# Cyclic deposition and etching of phosphorus-doped silicon: when does the crystal keep growing?

Phosphorus-doped silicon is deposited on a wafer that has open silicon windows in a dielectric mask. Crystal grows in the windows. After a delay, an amorphous deposit grows on the mask as well. An etch step then clears the mask, but it also thins the crystal. The problem is to find what remains in the window, and which etch selectivity guarantees that something does.

Cover the text below each **Predict** prompt until you have an answer of your own.

## The problem

One cycle consists of a deposition step of duration $t_d$, a purge, an etch step of duration $t_e$ and a second purge. The data describe a model process:

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Growth rate of the crystal | $G_c$ | 0.2 nm/s | assumed |
| Growth rate of the mask deposit, after incubation | $G_a$ | 0.2 nm/s | assumed |
| Incubation time on the mask | $t_0$ | 30 s | assumed |
| Etch rate of the crystal | $E_c$ | 0.1 nm/s | assumed |
| Etch ratio | $S=E_a/E_c$ | 5 | given |
| Deposition time | $t_d$ | 120 s | given |
| Duration of each purge | $t_p$ | 12 s | given |
| Required crystal thickness | $H$ | 100 nm | given |

Here $E_a$ is the etch rate of the amorphous mask deposit. All rates are positive thickness changes per unit time, measured along the surface normal.

The model has these premises:

- The rates are constant, and the surfaces are flat and uniform.
- Crystal growth starts at once. The mask deposit starts at $t_0>0$ in every cycle, because each cycle begins with a clean mask.
- The mask itself does not etch, and nothing grows or etches during a purge.
- The silicon below the new crystal layer etches at the same rate $E_c$ and is thick enough not to be used up.

**Questions**

1. Derive the net crystal thickness $h$ gained per cycle when the etch stops just as the mask becomes clear. Which values of $S$ give $h>0$ for every $t_d>0$?
2. Find $t_e$ and $h$ for the data above.
3. How many whole cycles reach the thickness $H$, and how long do they take?
4. Replace the etch ratio by an assumed $S'=0.8$, with $E_c$ unchanged. Is there net growth at $t_d=120$ s? And at twice that time?
5. Return to $S=5$ and lengthen the etch by a fraction $f=0.5$ of the just-clearing time. How do the threshold and the number of cycles change?

## Solution

### 1. The formula and its threshold

Start with the mask. During the first $t_0$ of the deposition step it stays bare, so for $t_d>t_0$ the deposit reaches the thickness

$$a=G_a\,(t_d-t_0).$$

**Predict:** how long must the etch run, and how much crystal does it remove in that time?

The deposit disappears at the rate $E_a$. The mask is therefore just clear after

$$t_e=\frac{a}{E_a}=\frac{G_a\,(t_d-t_0)}{E_a}.$$

The crystal is exposed to the etchant for the same time and loses

$$E_c t_e=\frac{E_c}{E_a}\,G_a\,(t_d-t_0)=\frac{G_a}{S}\,(t_d-t_0).$$

Subtracting this loss from the deposited thickness $G_c t_d$ gives

$$h=G_c t_d-\frac{G_a}{S}\,(t_d-t_0),\qquad t_d>t_0.$$

For $t_d\le t_0$ there is no deposit to remove. Then $t_e=0$ and $h=G_c t_d$, which is positive.

**Predict:** the formula contains a gain and a loss that both grow with $t_d$. How can you rewrite it so that its sign can be read off?

Split the deposition time into the part before incubation ends and the part after, $t_d=t_0+(t_d-t_0)$:

$$h=G_c t_0+\left(G_c-\frac{G_a}{S}\right)(t_d-t_0).$$

The first term is the crystal grown while the mask was still bare. It is positive and does not depend on $t_d$. The bracket is the net gain for each further second of deposition. Its sign decides the matter:

- **If $S\ge G_a/G_c$,** the bracket is zero or positive. Then $h\ge G_c t_0>0$ for every $t_d>t_0$.
- **If $S<G_a/G_c$,** the bracket is negative. Then $h$ falls linearly with $t_d$ and reaches zero at a finite time $t^*$.

To find that time, set $h=0$ in the first form of the equation and multiply by $S$:

$$S\,G_c t^*=G_a(t^*-t_0)\quad\Rightarrow\quad t^*=\frac{G_a t_0}{G_a-S\,G_c}.$$

Beyond $t^*$ the cycle removes more crystal than it adds. Both directions are now proved: for $t_0>0$, net growth survives at every deposition time if and only if

$$\boxed{S\ge\frac{G_a}{G_c}}$$

The equality sign depends on the incubation time. At $S=G_a/G_c$ the gain is $h=G_c t_0$, which would vanish for $t_0=0$. Without incubation the condition is therefore the strict one, $S>G_a/G_c$.

For the present data the two growth rates are equal, so the threshold is

$$\frac{G_a}{G_c}=\frac{0.2\ \text{nm/s}}{0.2\ \text{nm/s}}=1.00.$$

The etch ratio $S=5$ lies above it. Net growth is guaranteed for every $t_d$ within the model.

### 2. One cycle in numbers

**Predict:** the growth rates are equal. Is the mask deposit as thick as the crystal when deposition stops?

It is thinner, because it started later. The crystal has grown by

$$G_c t_d=(0.2\ \text{nm/s})(120\ \text{s})=24\ \text{nm},$$

while the mask carries

$$a=(0.2\ \text{nm/s})(120\ \text{s}-30\ \text{s})=18\ \text{nm}.$$

The etch rate of the deposit is $E_a=S E_c=0.500$ nm/s, so

$$t_e=\frac{18\ \text{nm}}{0.500\ \text{nm/s}}=36\ \text{s}.$$

In this time the crystal loses

$$E_c t_e=(0.1\ \text{nm/s})(36\ \text{s})=3.60\ \text{nm}.$$

The net gain per cycle is

$$h=24\ \text{nm}-3.60\ \text{nm}=20.4\ \text{nm}.$$

The rearranged formula provides a second route. The incubation period contributes $G_c t_0=6$ nm. The remaining deposition time contributes $(0.160\ \text{nm/s})(90\ \text{s})=14.4$ nm. Their sum is again 20.4 nm.

### 3. Reaching the required thickness

**Predict:** should the quotient $H/h$ be rounded up or down?

The quotient is

$$\frac{H}{h}=\frac{100\ \text{nm}}{20.4\ \text{nm}}=4.90.$$

A whole number of cycles must reach at least $H$, so round up to 5 cycles. They give 102 nm of crystal and leave the mask clear.

Each cycle contains two purges and lasts

$$t_d+t_e+2t_p=120\ \text{s}+36\ \text{s}+2(12\ \text{s})=180\ \text{s}.$$

The whole sequence takes 900 s. The mean growth rate over a cycle is

$$\frac{h}{t_d+t_e+2t_p}=\frac{20.4\ \text{nm}}{180\ \text{s}}=0.113\ \text{nm/s}.$$

This is lower than $G_c$ for two reasons: the etch removes crystal, and the etch and purges take time.

### 4. Below the threshold

Now use $S'=0.8$, which is smaller than $G_a/G_c$.

**Predict:** does the failed threshold mean that the crystal shrinks in the cycle with $t_d=120$ s?

Insert the numbers before deciding:

$$h'=24\ \text{nm}-\frac{18\ \text{nm}}{0.8}=1.50\ \text{nm}.$$

The result is positive. The threshold concerns *every* deposition time, and a selectivity below it still permits growth in sufficiently short cycles. The limit follows from the expression for $t^*$:

$$t^*=\frac{(0.2\ \text{nm/s})(30\ \text{s})}{0.2\ \text{nm/s}-0.8\,(0.2\ \text{nm/s})}=150\ \text{s}.$$

**Predict:** what happens when the deposition time is doubled to 240 s?

That time lies beyond $t^*$. The crystal first grows by 48 nm, and the mask deposit reaches 42 nm. Clearing the mask costs the crystal 52.5 nm, so

$$h'=48\ \text{nm}-52.5\ \text{nm}=−4.50\ \text{nm}.$$

The negative sign means that the etch removes the whole new layer and cuts into the silicon below it. A single cycle with positive gain thus does not prove that $S$ meets the threshold.

The plot below shows the net gain per cycle against the deposition time, from $t_d=t_0$ onward, for three etch ratios and a just-clearing etch, with $G_c=G_a=0.2$ nm/s and $t_0=30$ s held fixed. All three lines start at $G_c t_0=6$ nm. Above the threshold the gain rises, at the threshold it stays constant, and below the threshold it falls and changes sign at $t^*=150$ s.

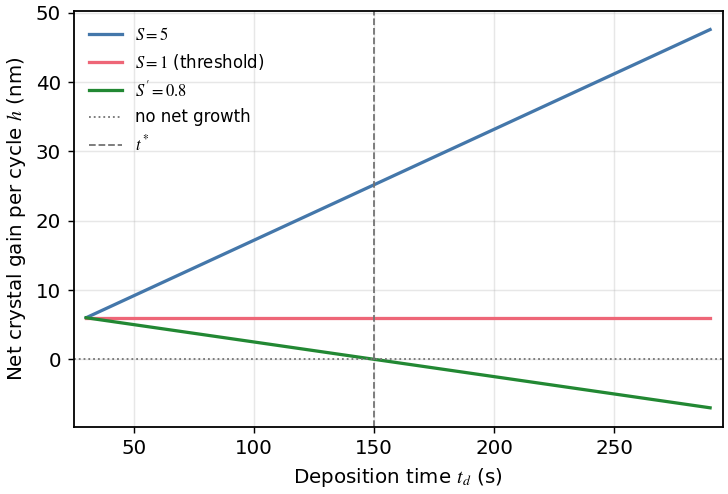

### 5. Etching longer than necessary

Return to $S=5$ and let the etch last $(1+f)t_e$.

**Predict:** which term in $h$ changes, and by what factor?

The deposited thickness stays the same. The crystal loss is proportional to the etch time and grows by the factor $1+f$:

$$h_f=G_c t_d-(1+f)\frac{G_a}{S}(t_d-t_0).$$

This is the earlier formula with $G_a/S$ replaced by $(1+f)G_a/S$. The same argument about the sign of the bracket gives

$$S\ge(1+f)\frac{G_a}{G_c}=1.50.$$

The etch ratio 5 still satisfies the condition. The gain per cycle becomes

$$h_f=24\ \text{nm}-(1+0.5)(3.60\ \text{nm})=18.6\ \text{nm}.$$

Now $H/h_f=5.38$, so the required thickness takes 6 cycles instead of 5. The longer etch leaves net growth intact but costs an extra cycle.

## Answers

1. $h=G_c t_d-(G_a/S)(t_d-t_0)$ for $t_d>t_0$, and $h=G_c t_d$ for $t_d\le t_0$. With $t_0>0$, growth at every $t_d$ requires $S\ge G_a/G_c$, here $S\ge 1.00$.
2. $t_e=36$ s and $h=20.4$ nm.
3. 5 cycles, lasting 900 s in total.
4. At 120 s there is a net gain of 1.50 nm. At 240 s there is a net loss of 4.50 nm.
5. The threshold rises to 1.50, and 6 cycles are needed.